# Inversion threshold on phosphorus-doped diamond

## Statement

A metal gate and an oxide of capacitance $C_{ox}$ per area cover an n-type diamond body. The body holds $N_P$ phosphorus donors and $N_A<N_P$ compensating acceptors per volume, so its net donor density is $N_D=N_P-N_A$. Inversion is defined by a surface hole density equal to $N_D$. The upward band bending at the surface is then

$$\psi=\frac{k_BT}{q}\ln\frac{N_D\,n_0}{n_i^2},$$

and the threshold voltage is

$$V_T=V_{FB}-\psi-\frac{\sqrt{2\varepsilon qN_D\psi}}{C_{ox}}.$$

Here $n_0$ is the electron density of the neutral bulk, where the donors are incompletely ionised. The two densities have separate roles: $n_0$ fixes the bulk Fermi level, and $N_D$ fixes the charge density of the depleted layer.

**Conventions.** The coordinate $x$ runs from the oxide interface at $x=0$ into the body. The electrostatic potential $\phi(x)$ is measured from the neutral bulk. The bending $v=-\phi$ is positive when the bands bend upward, and $\psi=v(0)$. The gate voltage is measured from the body, $q>0$ is the elementary charge, $\varepsilon$ is the permittivity of the body, and $\theta=k_BT/q$.

**Premises.**

- The body is uniformly doped and in thermal equilibrium. The hole-supplying source is held at body potential, so one Fermi level $E_F$ holds throughout.
- Electrons and holes follow Boltzmann statistics with effective densities of states $N_c$ and $N_v$.
- A donor is neutral or carries $+q$. Each acceptor carries $-q$ at every bending.
- Interface traps are absent, and fixed oxide charge is contained in the flat-band voltage $V_{FB}$.

From these premises,

$$n=n_0e^{-v/\theta},\qquad p=p_0e^{v/\theta},\qquad p_0=\frac{n_i^2}{n_0},\qquad n_i^2=N_cN_ve^{-E_g/k_BT}.$$

## Problem 1. Electrons in the neutral bulk

The donor level lies $E_d$ below the conduction band edge and has degeneracy factor $g$. Bulk holes are left out of the neutrality condition. Show that

$$n_0=\tfrac12\left[\sqrt{(N_A+n_1)^2+4n_1N_D}-(N_A+n_1)\right],\qquad n_1=\frac{N_c}{g}e^{-E_d/k_BT}, \tag{1}$$

and that $n_0<N_D$.

**Solution.** The density of ionised donors is

$$N_P^+=\frac{N_P}{1+g\,e^{(E_F-E_D)/k_BT}},$$

where $E_D=E_c-E_d$ is the donor level. Since $n=N_ce^{-(E_c-E_F)/k_BT}$, the exponential term in the denominator equals $n/n_1$. Neutrality therefore reads

$$\frac{N_P}{1+n_0/n_1}=N_A+n_0 .$$

Multiplication by $n_1+n_0$ gives

$$n_0^2+(N_A+n_1)n_0-n_1N_D=0 .$$

The product of the two roots is $-n_1N_D<0$, so one root is positive. It is (1). Moreover, $n_0=N_P^+-N_A<N_P-N_A=N_D$, because some donors are neutral.

The omitted holes can be bounded. The function $N_P/(1+n/n_1)-N_A-n$ falls with a slope steeper than $-1$. Adding the hole density to it therefore raises the root by less than $p_0$.

## Problem 2. Band bending at inversion

Show that the condition $p(0)=N_D$ gives

$$\psi=\theta\ln\frac{N_Dn_0}{n_i^2}, \tag{2}$$

and that this bending exceeds $2\phi_F$, with $\phi_F=\theta\ln(n_0/n_i)$, by $\theta\ln(N_D/n_0)$.

**Solution.** The surface hole density is $p(0)=(n_i^2/n_0)e^{\psi/\theta}$. Setting it equal to $N_D$ and taking the logarithm gives (2). Subtraction then yields

$$\psi-2\phi_F=\theta\ln\frac{N_Dn_0}{n_i^2}-\theta\ln\frac{n_0^2}{n_i^2}=\theta\ln\frac{N_D}{n_0}>0 .$$

At a bending of $2\phi_F$ the surface hole density is $n_0$, which is below $N_D$ by Problem 1.

Inserting $n_i^2$ turns (2) into an energy balance:

$$q\psi=E_g-k_BT\ln\frac{N_c}{n_0}-k_BT\ln\frac{N_v}{N_D}. \tag{3}$$

The first logarithmic term is $E_c-E_F$ in the bulk. The second is $E_F-E_v$ at the inverted surface. The bending spans what these two distances leave of the gap.

## Problem 3. Charge of the depleted layer

Show that the bending which creates inversion also ionises the donors at the surface. Then take a layer of width $W$ with charge density $qN_D$, no mobile carriers, and a sharp edge to the neutral bulk. Show that

$$W=\sqrt{\frac{2\varepsilon\psi}{qN_D}},\qquad Q_d=\sqrt{2\varepsilon qN_D\psi}, \tag{4}$$

where $Q_d$ is the charge of the layer per area.

**Solution.** At bending $v$ the ratio of neutral to ionised donors is $n/n_1=a\,e^{-v/\theta}$, with $a=n_0/n_1$. It falls as the bands bend upward. At the inverted surface, (2) gives

$$a\,e^{-\psi/\theta}=\frac{n_0}{n_1}\,\frac{n_i^2}{N_Dn_0}=\frac{n_i^2}{n_1N_D}.$$

When this ratio is far below one, the donors at the surface are ionised, and the fixed charge density there is $q(N_P-N_A)=qN_D$. The incomplete ionisation of the bulk does not reduce it.

For the layer, Poisson's equation $\phi''=-\rho/\varepsilon$ becomes

$$v''=\frac{qN_D}{\varepsilon},\qquad v(W)=v'(W)=0 .$$

One integration gives $v'=-qN_D(W-x)/\varepsilon$. A second gives

$$v=\frac{qN_D}{2\varepsilon}(W-x)^2 .$$

At $x=0$ this equals $\psi$, which fixes $W$. The charge per area is $Q_d=qN_DW$, and this is the second formula in (4).

## Problem 4. Threshold voltage

Show that a positive charge $Q$ per area in the body requires the gate voltage

$$V_G=V_{FB}-\psi-\frac{Q}{C_{ox}}, \tag{5}$$

and deduce $V_T$.

**Solution.** At $V_G=V_{FB}$ the bands of the body are flat and $Q=0$. Away from flat band, the gate voltage changes by the potential change at the interface plus the change across the oxide.

The interface potential changes by $\phi(0)=-\psi$. The positive charge $Q$ in the body is balanced by an added charge $-Q$ on the gate. The added oxide field points from the body to the gate, so the gate lies lower than the interface by a further $Q/C_{ox}$. The sum of the two changes gives (5).

With $\psi$ from (2) and $Q=Q_d$ from (4),

$$V_T=V_{FB}-\psi-\frac{\sqrt{2\varepsilon qN_D\psi}}{C_{ox}}. \tag{6}$$

Both terms after $V_{FB}$ are negative, as required for a gate that attracts holes.

## Problem 5. Charge without the sharp edge

The charge $Q_d$ omits the inversion holes and replaces the gradual ionisation of the donors by a step. Keep every charge of the premises and show that the total charge at inversion is

$$Q=\sqrt{2\varepsilon k_BTN_D\,G},\qquad G=\frac{\psi}{\theta}+1-\frac{N_P}{N_D}\ln(1+a)-\frac{n_0}{N_D}, \tag{7}$$

up to terms in $G$ that carry the factor $e^{-\psi/\theta}$.

**Solution.** With $u=v/\theta$, the charge density is

$$\frac{\rho}{q}=\frac{N_P}{1+a\,e^{-u}}-N_A-n_0e^{-u}+p_0e^{u}.$$

It vanishes in the neutral bulk and rises with $u$, so it is positive throughout the bent region. Multiply $v''=\rho/\varepsilon$ by $v'$ and integrate from the bulk, where $v=v'=0$, to the surface:

$$\tfrac12\,v'(0)^2=\frac1\varepsilon\int_0^\psi\rho\,dv .$$

The charge per area is $Q=\int_0^\infty\rho\,dx=-\varepsilon v'(0)$. Hence

$$Q^2=2\varepsilon\int_0^\psi\rho\,dv=2\varepsilon k_BT\int_0^{u_s}\frac{\rho}{q}\,du,\qquad u_s=\frac{\psi}{\theta}.$$

The donor term integrates to

$$\int_0^{u_s}\frac{du}{1+a\,e^{-u}}=u_s-\ln\frac{1+a}{1+a\,e^{-u_s}} .$$

The acceptors contribute $-N_Au_s$, the electrons $-n_0(1-e^{-u_s})$, and the holes $p_0(e^{u_s}-1)$. The inversion condition is $p_0e^{u_s}=N_D$, so the hole term equals $N_D(1-e^{-u_s})$. Adding the four terms, dividing by $N_D$ and dropping those with the factor $e^{-u_s}$ gives (7).

The sharp-edge charge corresponds to $G=u_s$. The holes add 1 to this value. The neutral donors and the electrons near the layer edge subtract the other two terms.

In an ideal body with every donor ionised, $a\to0$ and $n_0=N_D$. The corrections $+1$ and $-1$ then cancel, and (7) reduces to $Q_d$.

## Problem 6. What incomplete ionisation does at a fixed gate metal

Let the gate have work function $\Phi_m$, the body electron affinity $\chi$, and the interface a fixed charge $Q_{ox}$ per area. Interface dipoles are absent. Show that

$$V_{FB}-\psi=\frac{1}{q}\left[\Phi_m-\chi-E_g+k_BT\ln\frac{N_v}{N_D}\right]-\frac{Q_{ox}}{C_{ox}}, \tag{8}$$

so that $n_0$ enters the threshold through the body charge alone.

**Solution.** The work function of the body is its electron affinity plus the bulk distance $E_c-E_F=k_BT\ln(N_c/n_0)$. The flat-band voltage is therefore

$$V_{FB}=\frac1q\left[\Phi_m-\chi-k_BT\ln\frac{N_c}{n_0}\right]-\frac{Q_{ox}}{C_{ox}} .$$

Subtract $\psi$ in the form (3). The two terms $k_BT\ln(N_c/n_0)$ cancel, and (8) remains. Its right-hand side does not contain $n_0$.

Two comparisons follow for a change from $n_0$ to $N_D$, that is, from partial to complete ionisation:

- If the number for $V_{FB}$ is kept, $\psi$ grows by $\theta\ln(N_D/n_0)$, and $V_T$ falls by this amount plus the growth of the charge term.
- If the gate metal is kept, $V_{FB}$ rises by the same $\theta\ln(N_D/n_0)$, and $V_T$ falls by the growth of the charge term alone.

## Problem 7. An n-type body at 500 K

Find the threshold voltage of a model phosphorus-doped diamond body at 500 K. The device data are set by the problem. The material parameters and the flat-band voltage are assumed, so the results are those of the model.

| Quantity | Value | Status |
|---|---|---|
| Donor density $N_P$ | 1.1 × 10¹⁷ cm⁻³ | given |
| Acceptor density $N_A$ | 10¹⁶ cm⁻³ | given |
| Oxide thickness | 50 nm | given |
| Band gap $E_g$ | 5.4 eV | assumed |
| Donor depth $E_d$ | 0.6 eV | assumed |
| Donor degeneracy factor $g$ | 2 | assumed |
| $N_c$ | 10²⁰ cm⁻³ | assumed |
| $N_v$ | 5 × 10¹⁹ cm⁻³ | assumed |
| Relative permittivity of the body | 5.7 | assumed |
| Relative permittivity of the oxide | 9 | assumed |
| Flat-band voltage $V_{FB}$ | 2 V | assumed |

**Solution.**

*Bulk.* The thermal voltage is $\theta=$ 43.1 mV, and the net donor density is $N_D=$ 1.00 × 10¹⁷ cm⁻³. The donor density parameter is $n_1=$ 4.48 × 10¹³ cm⁻³. Equation (1) gives $n_0=$ 4.28 × 10¹⁴ cm⁻³, which is 0.428 per cent of $N_D$. The ratio $p_0/n_0$ is 1.02 × 10⁻⁴⁴, which bounds the relative error from leaving the bulk holes out of (1).

*Bending.* The intrinsic density is $n_i=$ 4.31 × 10⁻⁸ cm⁻³. Equation (2) gives $\psi=$ 4.60 V. In the balance (3), the bulk Fermi level lies 0.533 eV below the conduction band edge. At the surface it lies 0.268 eV above the valence band edge.

*Body charge.* The ratio of neutral to ionised donors is 9.55 in the bulk and 4.15 × 10⁻⁴⁶ at the inverted surface. The use of $qN_D$ at the surface is thus justified, although most donors in the bulk are neutral. Equation (4) gives $W=$ 170 nm and $Q_d=$ 0.273 µC/cm².

*Threshold.* The oxide capacitance is $C_{ox}=$ 0.159 µF/cm², and the charge term is $Q_d/C_{ox}=$ 1.71 V. Equation (6) gives

**$V_T=$ −4.31 V.**

*Effect of the sharp edge.* Equation (7) gives a charge that is 0.750 per cent smaller than $Q_d$. The gate voltage at the same surface hole density becomes −4.30 V, which is 12.8 mV higher than the value from (6).

*Effect of incomplete ionisation.* If $N_D$ is put in place of $n_0$ in (2) while $V_{FB}$ stays at its assumed value, (6) shifts by −278 mV. A body with every donor ionised under the same gate metal has a different flat-band voltage. With the charge (7) for both bodies, its threshold differs from that of the deep-donor body by −56.0 mV. The shift at a fixed gate metal is smaller in magnitude because, by (8), the change of the bending is cancelled by the change of the flat-band voltage.

The two shifts move apart as the donor level deepens, and the one at fixed $V_{FB}$ grows much faster in magnitude than the one at a fixed gate metal. They are plotted against the donor depth $E_d$ at 500 K, with the doping, the oxide and the other material parameters held at the values of the table. For shallow donors, which are almost all ionised in the bulk, both shifts are close to zero.

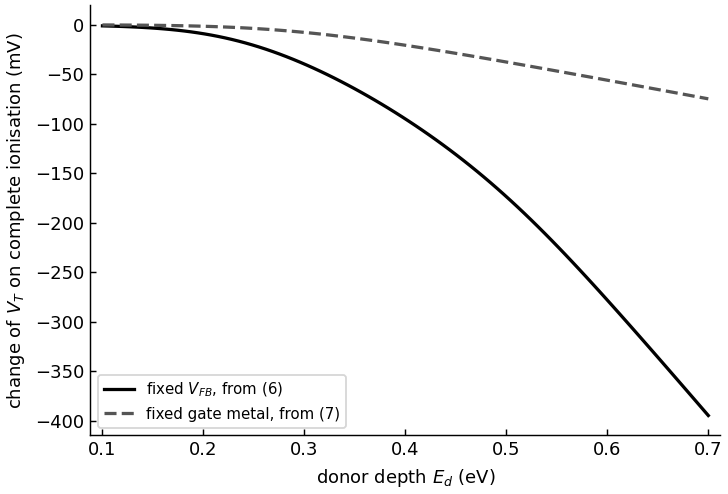

